**Tunnel-current response to a charge sheet inside the barrier**

A charge sheet in an insulator bends the barrier through which electrons tunnel. At fixed voltage, the current therefore depends on the amount of charge and on its distance from the cathode. The dependence on both follows from electrostatics and one tunnelling integral.

**Premises and conventions**

1. The insulator fills 0 < x < d and has permittivity ε. The cathode is the plane x = 0 and the anode the plane x = d. Both are equipotentials, and the potential difference V across the insulator is held fixed, with the anode positive.

2. A uniform sheet of charge Q per unit area lies at x = s, with 0 < s < d. Q carries its own sign. There is no other charge inside the insulator. The sheet does not change during tunnelling.

3. The elementary charge is q > 0. The electrostatic potential φ(x) has φ(0) = 0 and φ(d) = V. Electrons leave the cathode at its Fermi level, which is the zero of energy. They meet the barrier U(x) = Φ − qφ(x), where Φ > 0 is the barrier height at the cathode. Image-force lowering is left out.

4. The electrons have one effective mass m in the barrier. The current density has the semiclassical form

J = C exp(−S), S = (2/ħ) ∫ √(2m U(x)) dx,

where the integral runs over the region U > 0 in front of the first turning point. The prefactor C is held constant, so that a change in ln J is minus the change in S.

5. The mean field is F = V/d, and qV > Φ. Without the sheet, U = Φ − qFx vanishes at

xt = Φ/(qF),

and qV > Φ gives xt < d.

6. The sheet is weak: |Q|/ε < F at first, and the response is then taken to first order in Q/(εF).

**Step 1: the two fields**

Let F₁ be the slope dφ/dx between cathode and sheet, and F₂ the slope between sheet and anode. Each is constant because there is no other charge. The x component of the electric field is −dφ/dx, so Gauss's law at the sheet reads

ε[(−F₂) − (−F₁)] = Q, or F₁ − F₂ = Q/ε.

The fixed voltage requires

F₁s + F₂(d − s) = Fd.

Inserting F₂ = F₁ − Q/ε in the second equation gives F₁d = Fd + (Q/ε)(d − s). Hence

F₁ = F + (Q/ε)(1 − s/d),
F₂ = F − (Q/ε)(s/d).

Positive charge raises the slope on the cathode side and lowers it on the anode side. Since |Q|/ε < F, both slopes stay positive. The barrier therefore falls steadily from cathode to anode and has a single turning point.

**Step 2: the tunnelling exponent with the sheet in front of the turning point**

Take s < xt. The barrier height at the sheet is

W = Φ − qF₁s.

At Q = 0 it equals Φ(1 − s/xt) > 0, so it stays positive for sufficiently small Q. The turning point then lies beyond the sheet. It also lies in front of the anode, because U(d) = Φ − qV < 0.

On a segment where U falls with constant slope −qG from Ua to Ub, dx = −dU/(qG), and therefore

∫ √U dx = [2/(3qG)] (Ua^(3/2) − Ub^(3/2)).

The first segment runs from Φ to W with G = F₁. The second runs from W to 0 with G = F₂. With

K = 4√(2m)/(3qħ),

the exponent becomes

S = K [ (Φ^(3/2) − W^(3/2))/F₁ + W^(3/2)/F₂ ].

Collecting the terms in W and using 1/F₂ − 1/F₁ = (F₁ − F₂)/(F₁F₂) = Q/(εF₁F₂) gives

S = K [ Φ^(3/2)/F₁ + W^(3/2) Q/(εF₁F₂) ].

Without charge, this is S₀ = B/F, where

B = KΦ^(3/2) = 4√(2m) Φ^(3/2)/(3qħ).

At constant C, a plot of ln J against 1/F for the charge-free insulator has slope −B. B is the Fowler–Nordheim slope field.

**Step 3: first order in the charge**

The first term of S varies through F₁. To first order,

1/F₁ = 1/F − (Q/(εF²))(1 − s/d).

The second term already carries a factor Q. Its other factors can therefore be taken at Q = 0, where F₁ = F₂ = F and W = Φ(1 − s/xt). The shift of W with Q enters at second order. Thus

S − S₀ = −[BQ/(εF²)] [1 − s/d − (1 − s/xt)^(3/2)].

Since Δ ln J = −(S − S₀),

**Δ ln J = [BQ/(εF²)] [1 − (1 − s/xt)^(3/2) − s/d], for s < xt.**

**Step 4: the sheet at or beyond the turning point**

For s > xt and sufficiently small Q, the turning point Φ/(qF₁) lies in front of the sheet. The electron tunnels through the first segment alone, so S = B/F₁, and

**Δ ln J = [BQ/(εF²)] (1 − s/d), for s > xt.**

The two expressions agree at s = xt. They also hold there. If Q > 0, the turning point moves in front of the sheet and S = B/F₁ applies. If Q < 0, the barrier height W at the sheet is proportional to |Q|, so the additional term W^(3/2)Q varies as |Q|^(5/2) in magnitude and does not contribute at first order.

**Step 5: the thick insulator**

Let d grow at fixed F, s and xt; the voltage of each insulator is V = Fd and is held fixed when the charge is added. The term s/d vanishes, and

**Δ ln J = [BQ/(εF²)] [1 − (1 − s/xt)^(3/2)], for s ≤ xt.**

A sheet just beyond xt, with s still much smaller than d, gives BQ/(εF²). The square bracket has then reached its full value 1.

The condition for dropping s/d can be made definite. Put u = s/xt and g(u) = 1 − (1 − u)^(3/2). For 0 < u < 1 the second derivative of g is −(3/4)(1 − u)^(−1/2) < 0, so g is concave. Since g(0) = 0 and g(1) = 1, it follows that g(u) ≥ u. The dropped term, relative to the one kept, obeys

(s/d)/g(u) ≤ (s/d)/(s/xt) = xt/d.

For sheets inside the tunnelling path, "thick" therefore means xt ≪ d. A small s/d alone does not suffice, because g also goes to zero as the sheet approaches the cathode.

**Step 6: how weak the charge must be**

In the thick limit F₁ = F + Q/ε and F₂ = F. With η = Q/(εF), the exponent of Step 2 gives, without expansion in η,

S₀ − S = (B/F) [η/(1 + η)] [1 − (1 − u − uη)^(3/2)],

as long as u(1 + η) ≤ 1. Expanding for u < 1 yields

S₀ − S = (B/F) { η g(u) + η² [ (3/2)u√(1 − u) − g(u) ] + … }.

The coefficient of η² is zero at u = 0 and has the derivative −(3/4)u/√(1 − u), so it is negative for 0 < u < 1. Because (3/2)u√(1 − u) is positive, the magnitude of this coefficient is smaller than g(u). The second-order term is thus smaller than the first-order term by at least the factor |η|. The condition for the linear result is |Q|/(εF) ≪ 1.

This condition allows a sizeable change in current. The first-order change is (B/F)ηg(u), and a large B/F can make it comparable with 1 even when η is small. The current ratio should then be formed as exp(Δ ln J), without expanding the exponential.

**What the position dependence means**

Close to the cathode, g(u) tends to (3/2)u. In a thick insulator the sheet and its countercharge on the cathode form a dipole layer, which lowers the barrier beyond the sheet by qQs/ε when Q is positive. Since S₀ is proportional to Φ^(3/2), a barrier lowering δ reduces it by (3/2)(B/F)(δ/Φ). With δ = qQs/ε this equals (3/2)(B/F)(Q/(εF))(s/xt), in agreement with the limit of the main result.

At the turning point, the whole tunnelling path lies between cathode and sheet. In the thick limit the field along that path rises by Q/ε, and the change of −B/F is BQ/(εF²). Moving the sheet slightly further away leaves this field unchanged in the same limit.

For finite d, the response has a maximum inside the tunnelling path. Put r = xt/d, with 0 < r < 1. The bracket is g(u) − ru, and its derivative vanishes when (3/2)√(1 − u) = r, so

s/xt = 1 − (4/9)r².

The concavity of g makes this a maximum, with bracket value 1 − r + (4/27)r³. Beyond xt the bracket 1 − s/d falls steadily, so no larger value follows. The maximum lies between 5/9 of xt and xt, and approaches xt as the insulator becomes thick.

**The equivalent voltage change**

The same bracket gives the voltage correction that restores the charge-free current. Without the sheet, ln J = ln C − B/F. A small change ΔF in the mean field changes ln J by BΔF/F². Cancelling the effect of the charge to first order requires

ΔF = −(Q/ε)[g(u) − s/d].

Because V = Fd, the required voltage change is

ΔV = −(Q/ε)[d g(u) − s], for s ≤ xt.

Positive charge thus reduces the voltage needed for a given current. The bracket is positive, since g(u) ≥ s/xt > s/d.

**Illustration: charge 2 nm from the cathode in Al₂O₃**

Consider a model layer of corundum Al₂O₃ with its c axis normal to the electrodes. The thickness is d = 100 nm, the fixed voltage V = 50 V, and a positive sheet of 5 × 10¹¹ elementary charges per cm² lies at s = 2 nm. The permittivity is ε = ε₀ε_r, with the static dielectric constant parallel to c, ε_r = 11.614 (compiled value, Stokey 2021). The barrier height Φ = 2.8 eV and the mass m = 0.3 electron masses are assumed parameters, so the currents and voltage changes below are results of the model.

The mean field is F = 0.500 V/nm, which puts the turning point at xt = 5.60 nm. The sheet lies inside the tunnelling path, at s/xt = 0.357. The slope field is B = 17.5 V/nm, so B/F = 35.1.

The sheet produces Q/ε = 0.00779 V/nm, hence η = Q/(εF) = 0.0156. The thick-insulator bracket is

1 − (1 − s/xt)^(3/2) = 0.485,

and the main result gives

Δ ln J = 35.1 × 0.0156 × 0.485 = 0.265.

At constant C, the current is multiplied by exp(Δ ln J) = 1.30.

Keeping the finite thickness subtracts s/d = 0.0200 from the bracket and gives Δ ln J = 0.2538. The subtraction amounts to 4.13 percent of the thick-insulator result, below the bound xt/d = 5.60 percent. The unexpanded exponent of Step 2 gives 0.2534 for the same layer, slightly less than the finite-thickness linear value.

Beyond the turning point, the response stays constant in the thick limit but falls steadily in the layer of finite thickness. The curves show the first-order Δ ln J against the sheet position s, for d = 100 nm and for the thick limit at the same mean field F = 0.500 V/nm. The sheet charge, ε_r, Φ and m are held at the values of the illustration.

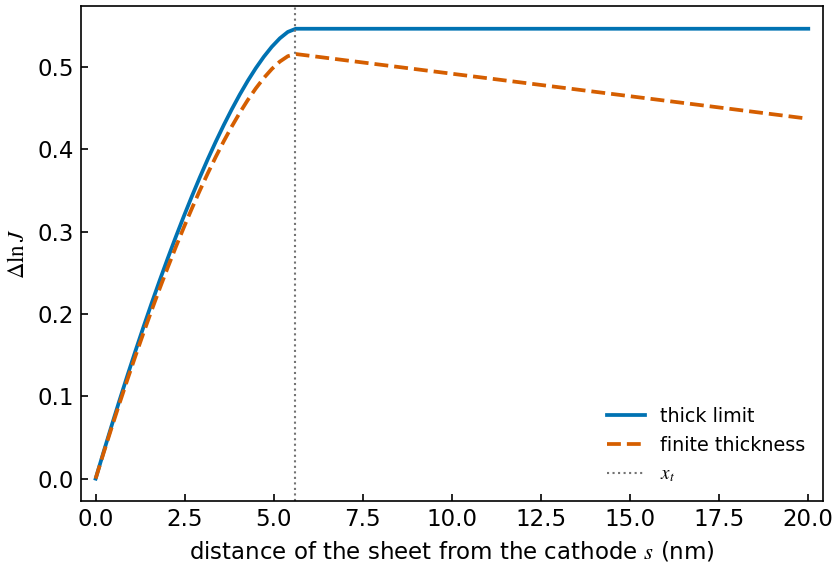

To restore the charge-free current, the voltage must be lowered by 0.362 V to first order. A negative sheet of equal magnitude reverses the signs of the linear changes: Δ ln J becomes −0.2538 with finite thickness included, and the current is multiplied by 0.776.